Aubry–André self-duality and the localisation length

Conventions. The chain has sites n = …, −1, 0, 1, …, hopping t > 0 and potential strength V > 0:

t(ψₙ₊₁ + ψₙ₋₁) + V cos(2πβn + φ) ψₙ = E ψₙ. (1)

The dual chain has hopping t′ = V/2 and potential strength V′ = 2t, with the same β. Applying this exchange twice restores t and V. Primes mark quantities of the dual chain. Lengths are in sites until Problem 7, and ln is the natural logarithm.

Problem 1. Fourier transform of a summable state

Let ψₘ solve (1) with Σₘ|ψₘ| finite. Put F(x) = Σₘ ψₘ exp(imx) and

uₙ = exp(inφ) F(2πβn + θ).

Which equation does uₙ obey?

Solution. Raising or lowering n by one multiplies the m-th term of uₙ by exp[±i(2πβm + φ)]. Hence uₙ₊₁ + uₙ₋₁ carries the factor 2cos(2πβm + φ) inside the sum, which is the potential of (1) times 2/V.

Shifting the summation index gives Σₘ(ψₘ₊₁ + ψₘ₋₁) exp(imx) = 2cos(x) F(x). Multiplying (1) by exp(inφ) exp[im(2πβn + θ)] and summing over m therefore yields

(V/2)(uₙ₊₁ + uₙ₋₁) + 2t cos(2πβn + θ) uₙ = E uₙ. (2)

This is the dual chain at the same energy, with phase θ. The old phase φ has become a wave number.

Problem 2. The same duality on a supercell

Let β = p/q with p and q coprime and q ≥ 3. The potential repeats after q sites, so ψₙ = exp(ikn)uₙ with uₙ₊q = uₙ. How does det(E − H) depend on k and φ?

Solution. Let S be the cyclic shift, (Su)ₙ = uₙ₊₁, and W the diagonal matrix with entries ωⁿ, where ω = exp(2πip/q). Then

H(k,φ) = t(e^{ik}S + e^{−ik}S†) + (V/2)(e^{iφ}W + e^{−iφ}W†).

The matrix U with entries ω^{nm}/√q is unitary, because p and q are coprime. It gives UWU† = S and USU† = W†. So UHU† is the dual Hamiltonian with k′ = φ and φ′ = −k.

In the expansion of the determinant, a factor e^{±ik} comes with each forward or backward hop. These factors cancel except in the two full cycles around the cell, which together contribute −2t^q cos qk. Applying the same argument to UHU† shows that φ enters through −2(V/2)^q cos qφ. Therefore

det(E − H) = P(E) − 2t^q cos qk − 2(V/2)^q cos qφ, (3)

where P depends on neither k nor φ. Unitary equivalence also gives P′(E) = P(E), the prime denoting the dual chain. For q = 3, P(E) = E³ − 3(t² + V²/4)E.

Problem 3. Growth across a supercell

Let M be the transfer matrix that takes (ψ₁, ψ₀) to (ψ_{q+1}, ψ_q). Find Tr M at the zeros of P.

Solution. Each one-site step has determinant 1, so det M = 1. A level at wave number k requires an eigenvalue e^{iqk} of M, that is Tr M = 2cos qk. For sin qk ≠ 0 this eigenvalue is simple, so the q levels are distinct. Both det(E − H) and t^q(Tr M − 2cos qk) are then polynomials in E with leading coefficient 1 and the same q zeros, hence equal; continuity extends this to all k. With (3),

t^q Tr M = P(E) − 2(V/2)^q cos qφ.

By (3), the zeros of P are the levels at cos qk = cos qφ = 0, so they are real and belong to the bands. At such an energy

|Tr M| = 2(V/2t)^q |cos qφ|. (4)

For V < 2t this is below 2. Both eigenvalues of M then have modulus 1 and differ, so solutions stay bounded. For V > 2t and φ = 0 the larger eigenvalue has modulus r with r + 1/r = 2(V/2t)^q. The growth rate per site is

(ln r)/q = arcosh[(V/2t)^q]/q,

which lies between ln(V/2t) and ln(V/2t) + (ln 2)/q. It tends to ln(V/2t) as q grows.

Compared with the limit ln(V/2t) are the growth rates per site for q = 3, 5 and 10, plotted against V/2t at the zeros of P and with φ = 0. All four curves start from zero at V = 2t. Above it, the finite-q curves first rise steeply and stay above the limit, but lie closer to it the larger q is.

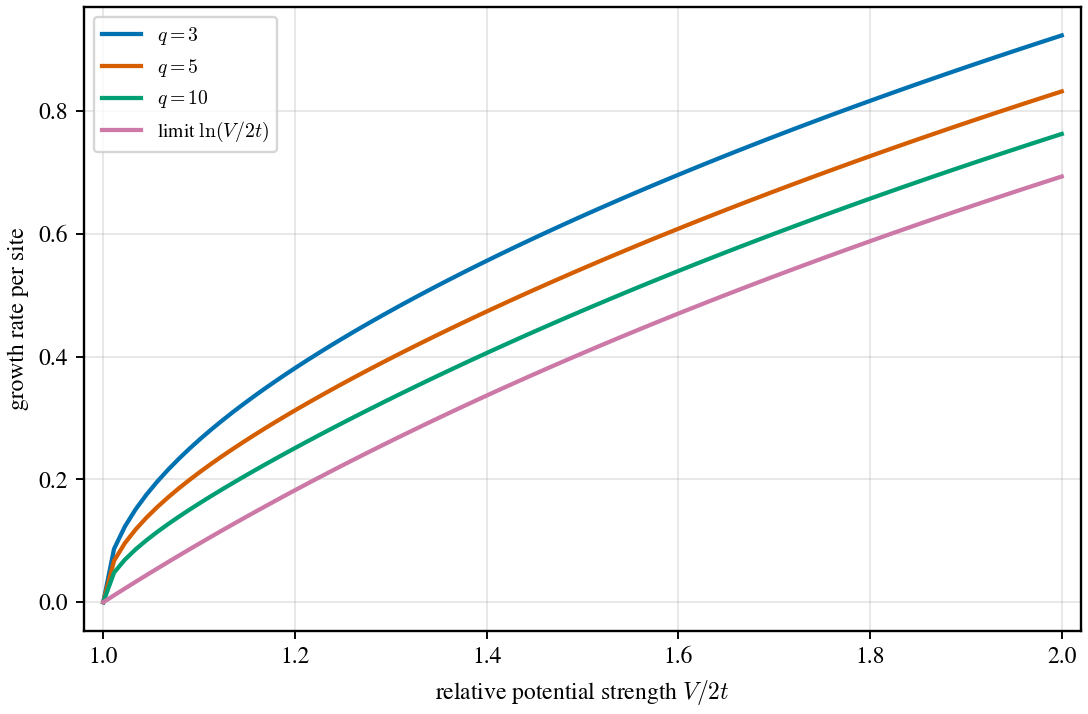

Problem 4. Density of states at irrational β

Let dN(E) be the density of states per site, averaged over φ and normalised to 1. Show that the chain and its dual share it.

Solution. The m-th moment of dN is the φ-average of (Hᵐ)₀₀. It is a finite sum over closed sequences of hops and potential factors, with weights that are powers of t and V/2 times phases exp(2πiβ·integer). Each moment is thus continuous in β. For m = 4,

∫E⁴ dN = 6t⁴ + 6(V/2)⁴ + t²(V/2)²(16 + 8cos 2πβ),

which is unchanged by exchanging t and V/2.

At β = p/q, the average of Tr Hᵐ/q over k and φ gives the same moment. Problem 2 makes this average equal for the two chains, since the exchange of k and φ drops out. Rational numbers with q ≥ 3 are dense, so continuity carries the equality of moments to irrational β. The spectra are bounded, so the moments determine dN, and

dN′(E) = dN(E).

For irrational β the phases 2πβn are equidistributed, so each single φ has this density of states. The spectrum is its support and is likewise common to both chains.

Problem 5. The Thouless formula

Let β be irrational and let γ(E) ≥ 0 be the Lyapunov exponent, the growth rate per site of the transfer-matrix norm for almost every φ. Compare γ with γ′.

Solution. Start (1) with ψ₀ = 0 and ψ₁ = 1. Expanding the determinant of an open chain of L sites along its last row reproduces the recursion (1), so

ψ_{L+1} = t^{−L} ∏ⱼ(E − Eⱼ),

where Eⱼ are the L levels of the open chain. Taking ln|ψ_{L+1}|/L produces the mean of ln|E − Eⱼ| minus ln t. The Thouless formula is the corresponding limit, valid for every real E in an ergodic chain with bounded potential:

γ(E) = ∫ ln|E − E′| dN(E′) − ln t.

Here E′ is the integration variable. The dual chain has the same integral and ln(V/2) in place of ln t. Subtracting,

γ(E) = γ′(E) + ln(V/2t). (5)

Since γ′ ≥ 0, this gives γ(E) ≥ ln(V/2t). Equality requires γ′(E) = 0, which the next problem supplies.

Problem 6. Localised and extended states

Let β be Diophantine: there are c > 0 and s > 0 with |nβ − m| ≥ c/|n|^s for all integers m and all integers n ≠ 0. Find the localisation length for V > 2t and the character of the states for V < 2t.

Solution. First, a summable state of (1) at energy E forces γ′(E) = 0. Problem 1 turns it into a dual solution with |uₙ| = |F(2πβn + θ)|. F is continuous and not identically zero, and the points 2πβn + θ are dense modulo 2π as n → +∞. So uₙ is bounded and does not tend to zero, for every θ. If γ′(E) were positive, the Oseledets theorem would make every nonzero solution grow or decay exponentially for almost every θ, a contradiction.

Case V > 2t. Jitomirskaya's theorem states that, for Diophantine β and almost every φ, the eigenstates form a complete set and decay exponentially at the rate γ(E). They are summable, so γ′(E) = 0, and (5) gives for each of them

1/ξ = γ(E) = ln(V/2t). (6)

The length ξ does not depend on the energy of the state.

Case V < 2t. Now the dual chain has V′ > 2t′, and its eigenstates are localised for almost every dual phase. Taking one such phase κ, Problem 1 maps each eigenstate to a solution of the original chain,

ψₙ = exp(inκ) F(2πβn + φ),

which is bounded and does not decay: an extended state. The dual eigenstates are complete, so their energies are dense in the common spectrum.

An exponentially decaying state cannot occur for any φ. It would require γ′(E) = 0, whereas (5) gives γ′(E) = γ(E) + ln(2t/V) > 0.

Problem 7. Anisotropic square lattice in a magnetic field

A model array of dots in a semiconductor layer has one spinless orbital per site, period a in both directions, and hopping tx along x and ty along y. The field B points along z, and the electron charge is −e. Find the extent along x of the states with fixed wave number k_y along y when ty > tx.

The assumed parameters are a = 40 nm, tx = 0.2 meV and ty = 0.3 meV. The field is set so that the flux per cell is β = (√5 − 1)/2 in units of h/e.

Solution. Choose the gauge A = (0, Bx, 0) and sites x = na, y = ma. A hop by +a along y acquires the Peierls phase exp(−2πiβn), with

β = eBa²/h.

Inserting Ψ(n,m) = exp(ik_y a m) ψₙ, the two hops along y add up to 2ty cos(2πβn + k_y a), so

tx(ψₙ₊₁ + ψₙ₋₁) + 2ty cos(2πβn + k_y a) ψₙ = E ψₙ.

This is (1) with t = tx, V = 2ty and φ = k_y a. Therefore V/2t = ty/tx.

The chosen β is a quadratic irrational, so Liouville's theorem makes it Diophantine with s = 1. For ty > tx and almost every k_y, (6) gives

ξₓ = a / ln(ty/tx).

For the model array:

- flux per cell: β = 0.618
- field: B = βh/(ea²) = 1.60 T
- hopping ratio: ty/tx = 1.50
- localisation length: ξₓ = 98.7 nm, or 2.47 periods

For almost every k_y, the eigenstates of fixed k_y in this gauge are plane waves along y and localised along x, the direction of the weaker hopping.

For ty < tx the same gauge gives states of fixed k_y that are extended along x. The gauge A = (−By, 0, 0) instead gives a chain along y with t = ty, V = 2tx and φ = −kₓa. Its states of fixed kₓ are, for almost every kₓ, localised along y with length a/ln(tx/ty). The two gauges thus describe one lattice by two mutually dual chains.